\section*{Temperature power law of the skyrmion annihilation prefactor}

\subsection*{Model and conventions}

A skyrmion in a PdFe bilayer on Ir(111) is modelled by $N$ classical unit spins $\mathbf m_l$ with energy $E$. Spin space has $D=2N$ dimensions. All coordinates below are orthonormal tangent coordinates in this space, so they are dimensionless.

Premises on the stationary states:
\begin{itemize}
\item The skyrmion state has energy $E_0$, $p_0$ zero modes and $D-p_0$ positive Hessian eigenvalues $\lambda_i^{(0)}$.
\item The collapse saddle has energy $E_1=E_0+\Delta E$, with $\Delta E>0$. It has one negative eigenvalue, $p_1$ zero modes and $D-1-p_1$ positive eigenvalues $\lambda_i$.
\item Zero modes are flat directions. They sweep out finite volumes $V_0$ (state) and $V_1$ (each saddle set) in spin space, along which the other eigenvalues stay constant. For $p=0$ the volume factor is $V=1$.
\item There are $M$ equivalent saddle sets.
\end{itemize}

In the model considered here, the skyrmion translates freely in the plane and has no other zero mode: $p_0=2$. Its collapse saddle is pinned to the lattice: $p_1=0$.

The spins precess without noise or damping. With $\gamma>0$, moment $\mu$ per spin and effective field $\mathbf B_l=-\mu^{-1}\partial E/\partial\mathbf m_l$,
\begin{equation}
\dot{\mathbf m}_l=-\gamma\,\mathbf m_l\times\mathbf B_l
=\Gamma\,\mathbf m_l\times\frac{\partial E}{\partial\mathbf m_l},
\qquad \Gamma=\frac{\gamma}{\mu}.
\end{equation}
In tangent coordinates $x$ this reads
\begin{equation}
\dot x=\Gamma J\,\nabla E,\qquad J^{T}=-J,
\label{eq:dyn}
\end{equation}
where $J$ rotates each spin's tangent plane by a right angle. The quantities $\Gamma$, $E$, $V_0$, $V_1$ and $M$ do not depend on temperature.

Let $u$ be the normalised unstable eigenvector at the saddle and $q_1$ the coordinate along it, increasing away from the skyrmion. The dividing surface $S$ is $q_1=0$ near each saddle. With $\beta=1/(k_BT)$ and $(v)_+=\max(v,0)$, transition state theory defines the rate as
\begin{equation}
\nu=\frac{F}{Z},\qquad
F=\int_S(\dot q_1)_+\,e^{-\beta E}\,dS,\qquad
Z=\int_{\rm state}e^{-\beta E}\,d^Dx .
\label{eq:rate}
\end{equation}
The harmonic approximation uses the quadratic expansion of $E$ and the flat volume element across each stationary set, and extends the Gaussian integrals to infinity.

\textbf{Result.} The rate has the form $\nu=A(T)\,e^{-\Delta E/k_BT}$ with
\begin{equation}
A(T)\propto T^{(p_0-p_1)/2}.
\label{eq:result}
\end{equation}
For $p_0=2$ and $p_1=0$ this gives $A\propto T$.

\subsection*{Route 1: Gaussian evaluation of the flux}

\textbf{Step 1: the crossing velocity.} Let $e_i$ be the saddle's orthonormal eigenvectors and $q_i$ their coordinates. Equation \eqref{eq:dyn} gives
\begin{equation}
\dot q_1=\sum_i a_iq_i,\qquad a_i=\Gamma\lambda_i\,u^{T}Je_i .
\end{equation}
The unstable mode drops out because $u^{T}Ju=0$. Each zero mode drops out because its $\lambda_i$ vanishes. The sum therefore runs over the $n=D-1-p_1$ positive modes. We take $n\ge1$ and at least one $a_i\neq0$.

\textbf{Step 2: the flux integral.} The flat directions contribute $V_1$ per saddle set:
\begin{equation}
F=MV_1e^{-\beta E_1}\int d^nq\,\Big(\sum_i a_iq_i\Big)_+
\exp\Big(-\frac{\beta}{2}\sum_i\lambda_iq_i^2\Big).
\end{equation}
Substitute $y_i=\sqrt{\beta\lambda_i}\,q_i$. The volume element gives $\beta^{-n/2}\prod_i\lambda_i^{-1/2}$, and the velocity becomes
\begin{equation}
\sum_i a_iq_i=\beta^{-1/2}\sum_i\frac{a_i}{\sqrt{\lambda_i}}\,y_i .
\end{equation}
Rotate $y$ so that one axis points along the vector with components $a_i/\sqrt{\lambda_i}$, whose length is
\begin{equation}
\sigma=\Big(\sum_i\frac{a_i^2}{\lambda_i}\Big)^{1/2}
=\Gamma\sqrt{(Ju)^{T}H_1(Ju)} .
\label{eq:sigma}
\end{equation}
Here $H_1$ is the saddle Hessian. The second form follows by inserting $a_i$ and expanding $Ju$ in the eigenvectors; $Ju$ has no component along $u$.

Along the chosen axis the integral is $\int_0^\infty y\,e^{-y^2/2}dy=1$. Each of the other $n-1$ axes gives $\sqrt{2\pi}$. Hence
\begin{equation}
F=MV_1\,\sigma\,e^{-\beta E_1}
\frac{(2\pi)^{(n-1)/2}\,\beta^{-(n+1)/2}}{\prod_i\sqrt{\lambda_i}} .
\label{eq:F}
\end{equation}

\textbf{Step 3: the state integral.} The $p_0$ flat directions give $V_0$, and the others give Gaussian factors:
\begin{equation}
Z=V_0\,e^{-\beta E_0}
\frac{(2\pi/\beta)^{(D-p_0)/2}}{\prod_i\sqrt{\lambda_i^{(0)}}} .
\label{eq:Z}
\end{equation}

\textbf{Step 4: the ratio.} Since $n+1=D-p_1$, the power of $k_BT$ is
\begin{equation}
\frac{D-p_1}{2}-\frac{D-p_0}{2}=\frac{p_0-p_1}{2}.
\end{equation}
Collecting the factors of $2\pi$ in the same way,
\begin{equation}
A(T)=\frac{\sigma}{2\pi}\,\frac{MV_1}{V_0}\,
(2\pi k_BT)^{(p_0-p_1)/2}\,
\frac{\prod_i\sqrt{\lambda_i^{(0)}}}{\prod_i\sqrt{\lambda_i}} .
\label{eq:A}
\end{equation}
All factors except the power of $T$ are independent of temperature. This proves \eqref{eq:result}.

\textbf{Free translation, pinned saddle.} Let the film contain $N_c$ unit cells, with $g$ equivalent saddles per cell. Let $v_0$ be the volume swept in spin space when the skyrmion centre moves over one cell. Then $M=gN_c$, $V_0=N_cv_0$ and $V_1=1$, so
\begin{equation}
A(T)=\frac{g\,\sigma}{v_0}\,k_BT\,
\frac{\prod_i\sqrt{\lambda_i^{(0)}}}{\prod_i\sqrt{\lambda_i}} .
\end{equation}
The number of cells cancels: a larger film offers more positions to the skyrmion and proportionally more saddles.

\subsection*{Route 2: activation energy and a virial identity}

This route starts from \eqref{eq:rate} but evaluates neither $F$ nor $Z$. It finds the logarithmic slope of the rate from two mean energies and integrates it.

\textbf{Step 1: the slope.} The velocity in $F$ does not depend on $\beta$. Differentiation under the integrals gives
\begin{equation}
-\frac{\partial\ln F}{\partial\beta}=\langle E\rangle_F,\qquad
-\frac{\partial\ln Z}{\partial\beta}=\langle E\rangle_Z .
\end{equation}
The average $\langle\cdot\rangle_Z$ has weight $e^{-\beta E}$ over the state. The average $\langle\cdot\rangle_F$ has weight $(\dot q_1)_+e^{-\beta E}$ over $S$; it describes the configurations that cross. With $d\beta=-dT/(k_BT^2)$,
\begin{equation}
k_BT^2\,\frac{d\ln\nu}{dT}=\langle E\rangle_F-\langle E\rangle_Z .
\label{eq:tolman}
\end{equation}

\textbf{Step 2: a virial identity.} Let $U(q)$ be a positive definite quadratic form in $n$ variables. Let $w(q)\ge0$ be continuous, piecewise smooth, not identically zero, and homogeneous of degree $d\ge0$. The Gaussian factor removes the boundary term at infinity, and continuity of $w$ cancels the terms from the two sides of any kink. Therefore
\begin{equation}
0=\int\nabla\cdot\left(q\,w\,e^{-\beta U}\right)d^nq
=\int\left(n+d-2\beta U\right)w\,e^{-\beta U}\,d^nq ,
\end{equation}
where Euler's theorem gives $q\cdot\nabla w=d\,w$ and $q\cdot\nabla U=2U$. It follows that
\begin{equation}
\langle U\rangle_w=\frac{n+d}{2}\,k_BT .
\label{eq:virial}
\end{equation}

\textbf{Step 3: the state.} The energy depends on $D-p_0$ coordinates, and the weight function is $w=1$, so $d=0$:
\begin{equation}
\langle E\rangle_Z=E_0+\frac{D-p_0}{2}\,k_BT .
\end{equation}

\textbf{Step 4: the crossing configurations.} On $S$ the energy depends on $n=D-1-p_1$ coordinates. Its gradient is linear in them and has no component along $u$ or along a flat direction. By \eqref{eq:dyn} the velocity $\dot q_1$ is linear in the gradient. Thus $w=(\dot q_1)_+$ is homogeneous of degree $d=1$, and
\begin{equation}
\langle E\rangle_F=E_1+\frac{(D-1-p_1)+1}{2}\,k_BT
=E_1+\frac{D-p_1}{2}\,k_BT .
\end{equation}
The velocity weighting returns the $k_BT/2$ that the restriction to $S$ removes.

\textbf{Step 5: integration.} Equation \eqref{eq:tolman} becomes
\begin{equation}
k_BT^2\,\frac{d\ln\nu}{dT}=\Delta E+\frac{p_0-p_1}{2}\,k_BT .
\label{eq:slope}
\end{equation}
Division by $k_BT^2$ and integration give
\begin{equation}
\ln\nu=-\frac{\Delta E}{k_BT}+\frac{p_0-p_1}{2}\ln T+\text{const},
\end{equation}
which is \eqref{eq:result}. For two translations lost at the saddle, the flat directions of the state store no thermal energy, while the corresponding saddle directions do. The difference is $2\times k_BT/2=k_BT$, hence one power of $T$.

\subsection*{Consequences}

\textbf{Other mode counts.} If the saddle also translates freely, $p_0=p_1=2$ and $A$ is independent of $T$. If it keeps one translation, $A\propto T^{1/2}$. If both the skyrmion and the saddle are pinned, $p_0=p_1=0$ and $A$ is again independent of $T$.

The plot below shows the prefactor $A(T)$ relative to its value at $T_1=$ 40 K when the saddle has two, one or no zero modes fewer than the skyrmion state. The prefactor rises linearly with $T$ for two lost modes and as a square root for one, and it stays constant when none is lost.

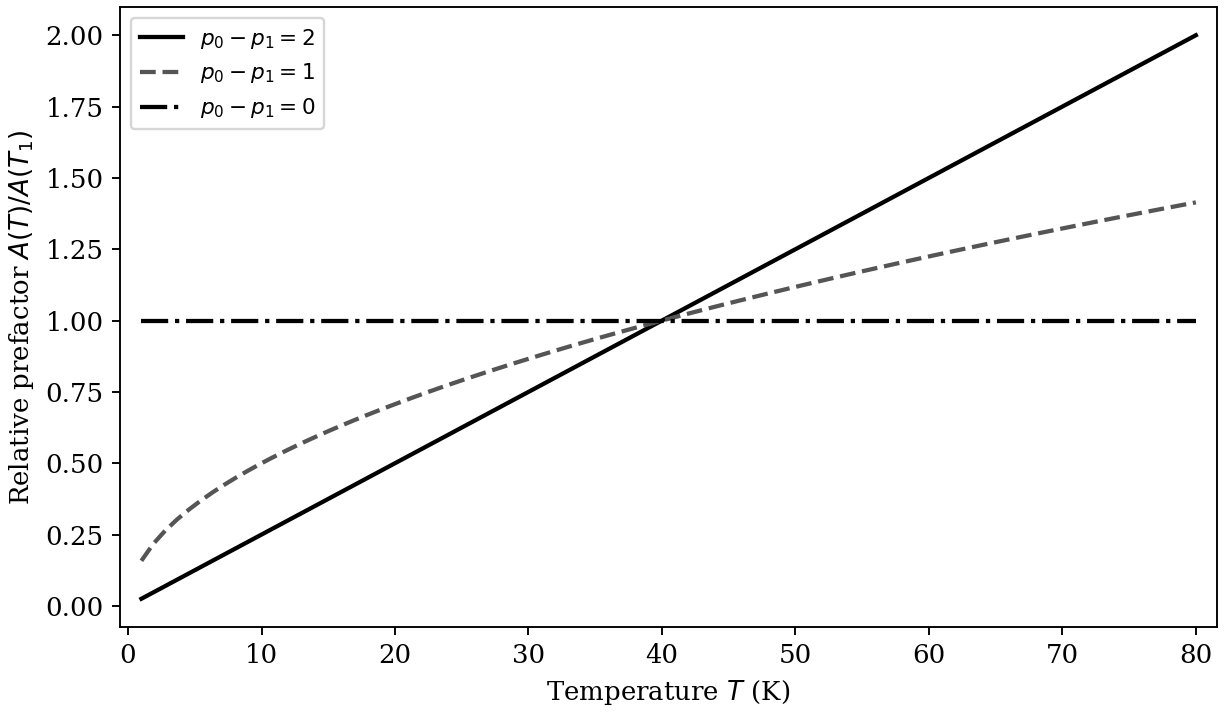

\textbf{Arrhenius plot.} The tangent to $\ln\nu$ against $1/T$ has the slope $-E_a/k_B$, where $E_a$ is the right-hand side of \eqref{eq:slope}. Its intercept defines an apparent prefactor
\begin{equation}
A_a=\nu\,e^{E_a/k_BT}=A(T)\,e^{(p_0-p_1)/2}.
\end{equation}
For $p_0-p_1=2$ the apparent prefactor exceeds $A(T)$ by the factor 2.72.

\textbf{Model numbers.} Take an assumed barrier $\Delta E$ of 40 meV and the temperatures 40 K and 60 K, with $p_0=2$ and $p_1=0$.
\begin{itemize}
\item Between the two temperatures the prefactor grows by the factor 1.50, and the rate by the factor 71.8.
\item The tangent energy $E_a$ is 43.4 meV at the lower temperature and 45.2 meV at the higher.
\item A straight line through the two points of the Arrhenius plot gives 44.2 meV, which lies between the tangent energies and above the barrier.
\end{itemize}

\subsection*{What each route assumes}

\textbf{Both routes} assume:
\begin{itemize}
\item thermal equilibrium in the skyrmion state, with every outward crossing of $S$ counted as a decay;
\item quadratic energies across the stationary sets and strictly flat zero modes of finite volume;
\item precession, barrier and Hessians independent of temperature;
\item a crossing velocity that is not identically zero on $S$.
\end{itemize}

\textbf{Route 1} uses the eigenvalues, the coefficients $a_i$ and the zero-mode volumes explicitly. In return it yields the full prefactor \eqref{eq:A} at any single temperature.

\textbf{Route 2} uses differentiation under the integral and the homogeneity of $U$ and $w$. It needs the premises throughout the temperature interval of integration. It leaves the constant in $\ln\nu$ undetermined. Its step 4 uses the dynamics through one property, a temperature-independent crossing velocity of degree one, so the exponent is the same for any dynamics with that property.